Second and third alchemical derivatives and concavity

Conventions

Atomic units are used, with energies in hartree. N nonrelativistic electrons move in the field of point nuclei clamped at distinct positions R_A. An alchemical derivative is a derivative with respect to the nuclear charges Z = (Z_A), treated as real variables, at fixed N and fixed positions. The electronic Hamiltonian is

H(Z) = H₀ − Σ_A Z_A W_A,  W_A = Σ_i 1/|r_i − R_A|,  (1)

where H₀ holds the kinetic energy and the electron repulsion. The electronic energy E(Z) is the lowest energy of H(Z) for a chosen total spin and spin projection. It leaves out the nuclear repulsion. Subscripts A, B, C on E denote derivatives with respect to Z_A, Z_B, Z_C.

Wherever a derivative is taken, the ground state Ψ is assumed to be nondegenerate for the chosen spin and separated by a gap from the rest of the spectrum. Since the Coulomb potential is bounded relative to the kinetic energy, the Kato–Rellich theorem then makes E and Ψ analytic in Z. Wave functions are real, Ψ is normalised, ρ is its electron density, and W̃_A = W_A − ⟨Ψ|W_A|Ψ⟩.

Statement

(a) E is concave in the charges, and the first-order estimate is an upper bound for a change ΔZ of any size:

E(Z + ΔZ) ≤ E(Z) + Σ_A E_A ΔZ_A,  E_A = −∫ ρ(r)/|r − R_A| d³r.  (2)

(b) Let χ(r,r′) = δρ(r)/δv(r′) be the static response of the density to the external potential energy v at fixed N. Then

E_AB = ∬ χ(r,r′)/(|r − R_A| |r′ − R_B|) d³r d³r′,  (3)

and this matrix is negative semidefinite.

(c) The third derivatives follow from the first-order wave functions Ψ_A = ∂Ψ/∂Z_A, an instance of the 2n+1 theorem:

E_ABC = −2[⟨Ψ_A|W̃_B|Ψ_C⟩ + ⟨Ψ_B|W̃_C|Ψ_A⟩ + ⟨Ψ_C|W̃_A|Ψ_B⟩].  (4)

(d) Statements (a) and (b) hold for an energy minimised over a trial family that does not depend on Z, under the premises of Problem 5. Its third derivatives follow from the first-order change of the parameters, which in Hartree–Fock and Kohn–Sham theory means the first-order orbitals.

Problems 1 to 3 prove (a) to (c), Problem 4 evaluates them for one electron, and Problem 5 proves (d). Problems 6 and 7 use (d) to predict Li⁺ from Be²⁺.

Problem 1. Concavity and the tangent bound

Prove (a) from the variational principle.

Solution. Take two sets of charges Z and Y and a number θ between 0 and 1. Because (1) is linear in the charges, every normalised trial function obeys

⟨H(θZ + (1 − θ)Y)⟩ = θ⟨H(Z)⟩ + (1 − θ)⟨H(Y)⟩ ≥ θE(Z) + (1 − θ)E(Y).

The set of trial functions is the same for all charges. Taking the infimum of the left side over this set gives

E(θZ + (1 − θ)Y) ≥ θE(Z) + (1 − θ)E(Y),

which is concavity. This step needs neither a gap nor a nondegenerate state.

Next use the ground state Ψ of H(Z) as a trial function for the charges Z + ΔZ:

E(Z + ΔZ) ≤ ⟨Ψ|H(Z + ΔZ)|Ψ⟩ = E(Z) − Σ_A ΔZ_A ⟨Ψ|W_A|Ψ⟩.

The right side minus the left side is nonnegative and vanishes at ΔZ = 0, so its gradient vanishes there. Hence E_A = −⟨Ψ|W_A|Ψ⟩, the Hellmann–Feynman theorem, and (2) follows. The first-order estimate is thus the energy of the unchanged reference state in the field of the new nuclei.

The repulsion Z_A Z_B/|R_A − R_B| of two nuclei is not linear in the charges. When both charges grow at unit rate, its second derivative is 2/|R_A − R_B|, which is positive. The proof therefore covers the electronic energy and does not extend to the total energy of a molecule.

Problem 2. The second derivative

Show that

E_AB = −2 Σ_n ⟨Ψ|W_A|n⟩⟨n|W_B|Ψ⟩/ω_n,  (5)

where n runs over the excited states, the continuum included, and ω_n > 0 are the excitation energies. Deduce (b).

Solution. Choose a direction d = (d_A) in the space of charges, and put W = Σ_A d_A W_A and W̃ = W − ⟨Ψ|W|Ψ⟩. Then H(Z + λd) = H − λW. Expand its lowest eigenvalue as E + λε₁ + λ²ε₂ + λ³ε₃ + … and its eigenfunction as Ψ + λΦ₁ + λ²Φ₂ + λ³Φ₃ + …, with every Φ orthogonal to Ψ. Problem 1 gives ε₁ = −⟨Ψ|W|Ψ⟩. The first three orders of the Schrödinger equation are then

(H − E)Φ₁ = W̃Ψ,  (6)

(H − E)Φ₂ = W̃Φ₁ + ε₂Ψ,  (7)

(H − E)Φ₃ = W̃Φ₂ + ε₂Φ₁ + ε₃Ψ.  (8)

Equation (6) is solved by Φ₁ = Σ_n |n⟩⟨n|W|Ψ⟩/ω_n. Projecting (7) on Ψ gives ε₂ = −⟨Ψ|W̃|Φ₁⟩. The second derivative along d is 2ε₂, so

Σ_AB d_A d_B E_AB = −2⟨Ψ|W̃|Φ₁⟩ = −2 Σ_n ⟨n|W|Ψ⟩²/ω_n ≤ 0.  (9)

This proves that the matrix is negative semidefinite. A symmetric matrix is fixed by its quadratic form, so (5) follows.

To introduce χ, let ρ̂(r) be the density operator and ρ_n(r) = ⟨n|ρ̂(r)|Ψ⟩ the transition densities. A small change δv adds ∫ δv ρ̂ d³r to H. This operator takes the place of −λW in (6), so

δΨ = −Σ_n |n⟩ ∫ ρ_n(r′) δv(r′) d³r′/ω_n.

The density changes by δρ(r) = 2⟨Ψ|ρ̂(r)|δΨ⟩, and therefore

χ(r,r′) = −2 Σ_n ρ_n(r) ρ_n(r′)/ω_n.

Inserting ⟨n|W_A|Ψ⟩ = ∫ ρ_n(r)/|r − R_A| d³r in (5) gives (3).

Problem 3. The third derivative

Show that Φ₂ can be eliminated from ε₃, and prove (c).

Solution. Project (8) on Ψ. The left side and the term in Φ₁ vanish, which leaves ε₃ = −⟨Ψ|W̃|Φ₂⟩. Now use (6), the symmetry of H − E, and (7), in that order:

⟨Ψ|W̃|Φ₂⟩ = ⟨Φ₁|H − E|Φ₂⟩ = ⟨Φ₁|W̃|Φ₁⟩ + ε₂⟨Φ₁|Ψ⟩.

The last overlap is zero. The third derivative along d is 6ε₃, so

Σ_ABC d_A d_B d_C E_ABC = −6⟨Φ₁|W̃|Φ₁⟩.  (10)

Normalising the perturbed function changes it first at order λ², hence Φ₁ = Σ_A d_A Ψ_A. The right side of (4) is symmetric in A, B and C, and its contraction with d_A d_B d_C is the right side of (10). A symmetric array with three indexes is fixed by its cubic form, so (4) holds. One solution of (6) for each nucleus thus yields all second and third derivatives.

Problem 4. One electron and one nucleus

For the state φ = (Z³/π)^(1/2) exp(−Zr), show from (9) and (10) that E″ = −1 and E‴ = 0, where primes denote d/dZ. Find the error of the first-order estimate for two electrons that do not repel each other.

Solution. Here E = −Z²/2 and W = 1/r. The moments of the density are ⟨1/r⟩ = Z, ⟨r⟩ = 3/(2Z) and ⟨r²⟩ = 3/Z², so W̃ = 1/r − Z. Try Φ₁ = fφ with f = 3/(2Z) − r. This function is orthogonal to φ because ⟨f⟩ = 0, and it solves (6):

(H − E)fφ = −½(∇²f)φ − ∇f·∇φ = (1/r − Z)φ.

The moments give ⟨f/r⟩ = 1/2, ⟨f²/r⟩ = 3/(4Z) and ⟨f²⟩ = 3/(4Z²). Therefore

E″ = −2[⟨f/r⟩ − Z⟨f⟩] = −1,

E‴ = −6[⟨f²/r⟩ − Z⟨f²⟩] = 0,

in agreement with direct differentiation of −Z²/2.

Two electrons of opposite spin without repulsion have E = −Z², E″ = −2 and E‴ = 0. Their first-order estimate lies above E(Z + ΔZ) by (ΔZ)², and their second-order estimate has no error. A nonzero third derivative of the ground-state energy of a two-electron ion is therefore due to the electron repulsion.

Problem 5. Variational parameters and first-order orbitals

A model has real parameters x = (x_j), which range over a set independent of Z, a density ρ(r;x), and the energy

𝓔(x,Z) = F(x) − Σ_A Z_A w_A(x),  w_A(x) = ∫ ρ(r;x)/|r − R_A| d³r,

with F and w_A smooth. From here on E(Z) denotes the global minimum of 𝓔 over x. Assume that it is reached at an interior point x(Z) that varies smoothly with Z, and that the matrix K_jk = ∂²𝓔/∂x_j∂x_k is positive definite there.

Put w = Σ_A d_A w_A. Let subscripts j, k, l on 𝓔 and w denote derivatives with respect to the parameters, summed when repeated, and let primes denote d/dλ along Z + λd. Show that E is concave and that

E′ = −w,  K_jk x′_k = w_j,  (11)

E″ = −w_j x′_j = −w_j (K⁻¹)_jk w_k,  (12)

E‴ = 𝓔_jkl x′_j x′_k x′_l − 3 w_jk x′_j x′_k.  (13)

Solution. The proof in Problem 1 used linearity in Z and a fixed trial set. Both are present, so concavity and (2) carry over.

At the minimum 𝓔_j = 0. The change of x therefore drops out of the first derivative, and E′ = −w. The condition 𝓔_j = 0 holds for every λ, and differentiating it gives K_jk x′_k − w_j = 0. This proves (11).

Differentiating E′ = −w gives (12), which is nonpositive because K⁻¹ is positive definite. Equation (12) has the form (3) with the response function of the model,

χ(r,r′) = −[∂ρ(r)/∂x_j] (K⁻¹)_jk [∂ρ(r′)/∂x_k].

For the third derivative, use (11) to rewrite (12) as

E″ = K_jk x′_j x′_k − 2 w_j x′_j.

On differentiation the terms that contain x″ add up to 2(K_jk x′_k − w_j)x″_j, which is zero by (11). The remaining terms come from

dK_jk/dλ = 𝓔_jkl x′_l − w_jk,  dw_j/dλ = w_jk x′_k,

and their sum is (13). The mixed derivatives follow from this cubic form as in Problem 3.

In Hartree–Fock or Kohn–Sham theory with a basis independent of Z, take for x the angles x_vo of rotation between occupied orbitals φ_o and virtual orbitals φ_v, measured from the reference solution. F is the sum of the kinetic, Hartree and exchange or exchange–correlation energies. The first-order orbitals are φ′_o = Σ_v x′_vo φ_v, and the linear system in (11) is the coupled-perturbed equation for their coefficients. Equation (13) then gives the third derivative from the first-order orbitals and from derivatives of 𝓔 at the reference solution. This completes (d).

Problem 6. A correlated model of a two-electron ion

As the model of the singlet ground state, assume the trial family

Ψ = (1 + γζr₁₂) exp[−ζ(r₁ + r₂)],  ζ > 0, γ ≥ 0,

where r₁ and r₂ are the distances of the electrons from the nucleus and r₁₂ is their separation. This Ψ is not normalised. Show that the expectation values of H and of W = 1/r₁ + 1/r₂ are

𝓔 = [ζ²T − ζ(ZP − J)]/S,  w = ζP/S,  (14)

with

S = 1 + (35/8)γ + 6γ²,

T = 1 + (25/8)γ + 4γ²,

P = 2 + (15/2)γ + 9γ²,

J = 5/8 + 2γ + (35/16)γ².

Show also that the premises of Problem 5 hold for Z ≥ 3.

Solution. The parameter ζ scales all lengths, so the kinetic energy is proportional to ζ² and the Coulomb energies to ζ. It suffices to evaluate them at ζ = 1.

Use the coordinates s = r₁ + r₂, t = |r₁ − r₂| and u = r₁₂, with 0 ≤ t ≤ u ≤ s. The volume element is proportional to u(s² − t²) ds dt du, and W = 4s/(s² − t²). The normalised average of a function g over exp(−2s) is

⟨g⟩₀ = 2 ∫₀^∞ ds exp(−2s) ∫₀^s du ∫₀^u dt u(s² − t²) g.

The integrals over t and u are polynomial, and the last one is ∫₀^∞ sᵐ exp(−2s) ds = m!/2ᵐ⁺¹. They give

⟨u⟩₀ = 35/16,  ⟨u²⟩₀ = 6,  ⟨1/u⟩₀ = 5/8,

⟨W⟩₀ = 2,  ⟨uW⟩₀ = 15/4,  ⟨u²W⟩₀ = 9.

With f = 1 + γu, the norm is S = ⟨f²⟩₀, the attraction integral is P = ⟨f²W⟩₀, and the repulsion integral is J = ⟨f²/u⟩₀. These are the stated polynomials.

The kinetic operator acting on exp(−s) multiplies it by W − 1. An integration by parts then gives

T = ⟨f²(W − 1)⟩₀ + ½⟨|∇₁f|² + |∇₂f|²⟩₀ = P − S + γ²,

which establishes (14).

Put L = ZP − J, which is positive for Z ≥ 3 and γ ≥ 0. The energy is quadratic in ζ, and its minimum at fixed γ is

e(γ) = −L²/(4TS)  at  ζ = L/(2T).  (15)

Its slope is de/dγ = −LD/(4T²S²), where D = 2TS dL/dγ − L d(TS)/dγ. The terms in γ⁵ cancel in D. With rounded coefficients,

D = 11/16 + (5.840 − 2.438 Z)γ + (18.75 − 15.00 Z)γ² + (28.94 − 37.78 Z)γ³ + (16.70 − 33.75 Z)γ⁴.  (16)

For Z ≥ 3 all four brackets are negative. D then falls monotonically from 11/16 and has a single positive root, which is simple and so varies smoothly with Z. The function e falls before this root and rises after it, so the root gives the global minimum, with d²e/dγ² > 0. There K_ζζ = 2T/S and det K = K_ζζ d²e/dγ² are both positive, so K is positive definite.

Problem 7. Li⁺ from Be²⁺

In the model of Problem 6, calculate E′, E″ and E‴ for Be²⁺ (Z = 4) and predict the energy of Li⁺ (Z = 3). Show that the first-order estimate lies above the minimum of the model for Li⁺, that the second-order estimate lies below it, and that the third-order term reduces the error.

Solution. There is one nucleus, so d = 1 and primes denote d/dZ. At Z = 4 the root of (16) and equation (15) give

γ = 0.083244,  ζ = 3.859181,  E = -13.644052 hartree.

At this point the derivatives of (14) with respect to the parameters are

K_ζζ = 1.83224,  K_ζγ = -3.10822,  K_γγ = 15.57707,

w_ζ = 1.91119,  w_γ = -3.49255.

The two linear equations in (11) have the solution

ζ′ = 1.001865,  γ′ = -0.024300.

Equations (11) and (12) give

E′ = -7.375636 hartree,  E″ = -1.999628 hartree.

The curvature is negative, as (b) requires. The same ζ′ and γ′ enter (13). Its first term is 0.155188 hartree, and its second term, with the factor −3 included, is -0.155504 hartree. Their sum is

E‴ = −3.16 × 10⁻⁴ hartree.

The step to Li⁺ is ΔZ = −1, so the successive estimates are the partial sums of

E − E′ + E″/2 − E‴/6.

For comparison, solving (16) and (15) directly at Z = 3 gives γ = 0.117415, ζ = 2.856433 and the model energy -7.268157 hartree. The error of an estimate is the estimate minus this energy.

First order: -6.268416 hartree, error 0.999742 hartree.

Second order: -7.268230 hartree, error −7.24 × 10⁻⁵ hartree.

Third order: -7.268177 hartree, error −2.0 × 10⁻⁵ hartree.

The first-order error is positive, as (2) requires. It differs by less than a thousandth of a hartree from the value (ΔZ)² = 1 found in Problem 4 for electrons without repulsion. The first-order estimate is the expectation value of the Li⁺ Hamiltonian in the Be²⁺ trial function, so it is an upper bound both to the model energy and to the lowest eigenvalue of that Hamiltonian.

The second- and third-order errors are negative. The upper bound that concavity gives at first order therefore does not extend to these orders. The third-order term needs no response beyond ζ′ and γ′, and it reduces the magnitude of the second-order error by a factor of 3.7. From the Be²⁺ solution and its first-order response, the model predicts -7.268177 hartree for Li⁺, which is 2.0 × 10⁻⁵ hartree below its directly minimised value.

The charge Z of the predicted ion is varied in the figure from Li⁺ (Z = 3) toward the fixed reference Be²⁺ (Z = 4), and the magnitudes of the three errors against the directly minimised model energy are plotted on a logarithmic scale. The first-order error stays close to (ΔZ)², its value for electrons without repulsion, and the second-order error is smaller by more than four orders of magnitude. The third-order term reduces the error further over the whole range, by a factor that grows as Z approaches the reference.

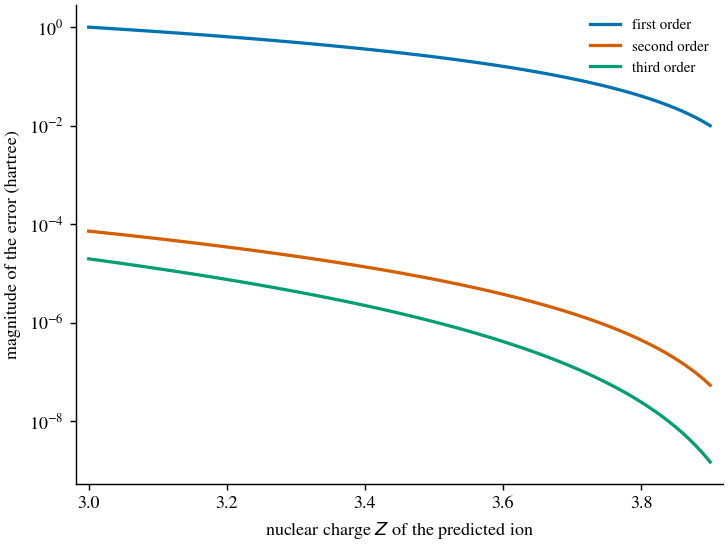

